# Kill ratio of color-filter residue from an inspection-to-test overlay

**Question**

Our image-sensor wafers are inspected for residue on the color filters. Later I overlay the defect map on the pass/fail map from final test. Here is a made-up data set with the structure of mine:

| Dies | Tested | Passed |
|---|---|---|
| no detected residue defect | 2000 | 1840 |
| exactly one detected residue defect | 250 | 161 |

Is the kill ratio of the residue just the failing fraction of the one-defect dies? If not, how do I derive the right expression, and what is its standard error?

---

**Answer**

The failing fraction is not the kill ratio, because some of the one-defect dies fail for reasons unrelated to the residue. The clean dies measure that background loss, and dividing by their yield removes it:

$$K = 1-\frac{Y_1}{Y_0}.$$

Here $Y_1$ and $Y_0$ are the pass probabilities of one-defect and clean dies. Hats will mark the corresponding sample fractions.

## Premises

1. **Groups.** Inspection sorts the dies into $n_1$ dies with exactly one detected residue defect and $n_0$ dies with none. Both numbers are held fixed, so all probabilities below are conditional on the inspection result.
2. **Equal background.** A die survives every cause of failure other than its detected residue with probability $b$, where $0<b<1$. This $b$ is the same for every die in both groups. Undetected defects count as background.
3. **Kill.** A detected residue defect makes its die fail with probability $\kappa$, where $0\le\kappa<1$. This event is independent of background survival. The kill ratio is this probability $\kappa$.
4. **Test.** A die passes if and only if it survives the background and is not killed by detected residue.
5. **Independent dies.** The outcomes of different dies are independent.

## Step 1: the kill ratio from two yields

A clean die has no detected residue that could kill it, so premises 2 and 4 give

$$Y_0=b.$$

A one-defect die must survive both threats. By the independence in premise 3, the probabilities multiply:

$$Y_1=b(1-\kappa).$$

Since $b>0$, we may divide the second equation by the first. The unknown background cancels:

$$\frac{Y_1}{Y_0}=1-\kappa
\quad\Longrightarrow\quad
\kappa=1-\frac{Y_1}{Y_0}=K.$$

The same equations show what goes wrong with the raw failing fraction:

$$(1-Y_1)-\kappa = 1-b(1-\kappa)-\kappa=(1-b)(1-\kappa)>0.$$

It overstates the kill ratio by the probability that a die fails from background while its residue is harmless.

## Step 2: the estimator

Let $X_1$ and $X_0$ be the numbers of passing dies in the two groups. The sample yields are $\hat Y_i=X_i/n_i$, and substituting them gives

$$\hat K=1-\frac{\hat Y_1}{\hat Y_0},\qquad X_0>0.$$

By premises 2, 3 and 5, each $X_i$ counts successes in $n_i$ independent trials with the same success probability $Y_i$. It is therefore binomial. One trial has variance $Y_i(1-Y_i)$, the variances of independent trials add, and dividing the count by $n_i$ divides its variance by $n_i^2$:

$$\operatorname{Var}\hat Y_i=\frac{n_iY_i(1-Y_i)}{n_i^2}=\frac{Y_i(1-Y_i)}{n_i}.$$

The two groups contain different dies, so $\hat Y_1$ and $\hat Y_0$ are independent.

## Step 3: the error of the ratio

Write $\hat Y_i=Y_i+\delta_i$, where $\delta_i$ has mean zero. Putting the two ratios over a common denominator gives

$$\hat K-K=\frac{Y_1}{Y_0}-\frac{Y_1+\delta_1}{Y_0+\delta_0}
=-\frac{Y_0\delta_1-Y_1\delta_0}{Y_0\,\hat Y_0}.$$

No term has been dropped. The random denominator is now the one obstacle to a simple variance. Replacing $\hat Y_0$ there by $Y_0$ defines the linearized error

$$L=-\frac{\delta_1}{Y_0}+\frac{Y_1}{Y_0^2}\,\delta_0,
\qquad \hat K-K=\frac{Y_0}{\hat Y_0}\,L .$$

Let both sample sizes grow without bound, with $n_1/n_0$ tending to a positive constant. Three facts then justify using $L$:

- By the law of large numbers, $\hat Y_0\to Y_0$ in probability, so the factor $Y_0/\hat Y_0$ tends to 1.
- By the central limit theorem, $\delta_1$ and $\delta_0$, each divided by its standard deviation, tend to independent standard normal variables. Hence $L$ divided by its standard deviation $\sigma_K$ tends to a standard normal variable.
- By Slutsky's theorem, multiplying by a factor that tends to 1 leaves this limit unchanged. So $(\hat K-K)/\sigma_K$ has the same standard normal limit.

The large-sample variance of $\hat K$ is therefore $\sigma_K^2=\operatorname{Var}L$.

## Step 4: the variance

Because $\delta_1$ and $\delta_0$ are independent, their contributions add:

$$\sigma_K^2=\frac{1}{Y_0^2}\,\frac{Y_1(1-Y_1)}{n_1}
+\frac{Y_1^2}{Y_0^4}\,\frac{Y_0(1-Y_0)}{n_0}.$$

Taking out the common factor $(Y_1/Y_0)^2$ leaves

$$\boxed{\;\sigma_K^2=\left(\frac{Y_1}{Y_0}\right)^2
\left[\frac{1-Y_1}{n_1Y_1}+\frac{1-Y_0}{n_0Y_0}\right]\;}$$

For a standard error from data, replace each $Y_i$ by $\hat Y_i$. The sample yields converge to the true ones and the expression is continuous for $0<Y_i<1$, so the ratio of estimated to true $\sigma_K$ tends to 1. By Slutsky's theorem again, the interval $\hat K\pm z\hat\sigma_K$ has a coverage that tends to the chosen level, where $z$ is the matching two-sided normal quantile.

## What unequal background does

Suppose one-defect dies have background survival $b_1$ and clean dies have $b_0$. Then $Y_1=b_1(1-\kappa)$ and $Y_0=b_0$, and the yield formula gives

$$K-\kappa=1-\frac{b_1}{b_0}(1-\kappa)-\kappa=(1-\kappa)\left(1-\frac{b_1}{b_0}\right).$$

If residue collects in a wafer zone with poorer background survival, then $b_1<b_0$ and the residue is blamed for losses it did not cause. Comparing dies within a zone where $b_1=b_0$ makes the bias vanish. More dies do not remove it, since it contains no sample size.

## Your numbers

The sample yields of the made-up data are

$$\hat Y_0=\frac{X_0}{n_0},\qquad \hat Y_1=\frac{X_1}{n_1},$$

which are 0.920 for clean dies and 0.644 for one-defect dies. The results are:

| Quantity | Value |
|---|---|
| failing fraction of one-defect dies, $1-\hat Y_1$ | 0.356 |
| kill ratio, $\hat K$ | 0.300 |
| standard error, $\hat\sigma_K$ | 0.0332 |
| interval at nominal coverage 0.95 | 0.235 to 0.365 |

**The failing dies.** Of the 89 one-defect dies that failed, the model expects $n_1(1-\hat Y_0)$, or 20, to have failed from background anyway. The remaining $n_1(\hat Y_0-\hat Y_1)$, or 69, are the estimated loss that removing the residue would recover.

**The uncertainty.** The one-defect group supplies 98.1 % of the estimated variance. With the same yields and an unlimited number of clean dies, the second term in the bracket would vanish and the standard error would still be 0.0329. To narrow this interval substantially, you need more one-defect dies.

The standard error drops markedly as the one-defect group grows, but stays almost level as the clean group grows. The curves show $\hat\sigma_K$ from the boxed formula when one group is enlarged from its size in the data, 250 one-defect or 2000 clean dies, while the other keeps its size. The sample yields are held at $\hat Y_1=$ 0.644 and $\hat Y_0=$ 0.920.

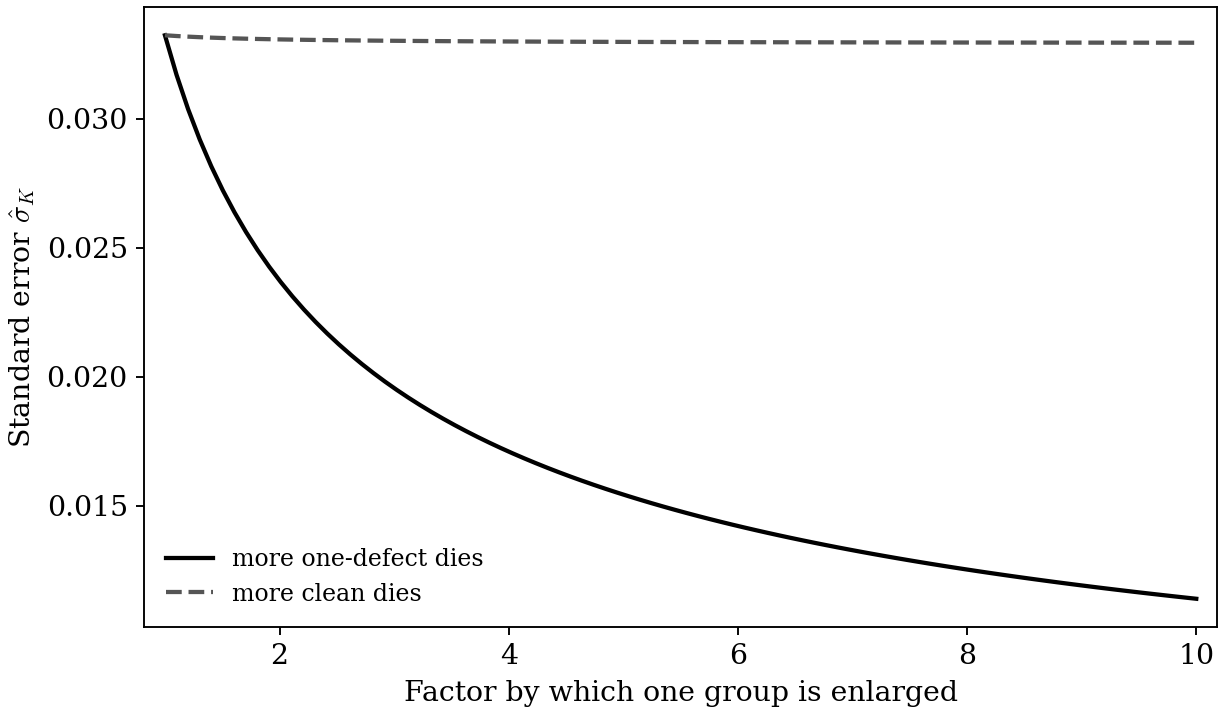

**A check on the linearization.** Take the sample yields as the true ones and sum the binomial probabilities directly, conditional on 1750 to 1930 clean dies passing. The standard deviation of $\hat K$ is then 0.03324, against 0.03324 from the boxed formula.

So for this data set the kill ratio is 0.300 ± 0.0332 (one standard error), given equal background loss in the two groups.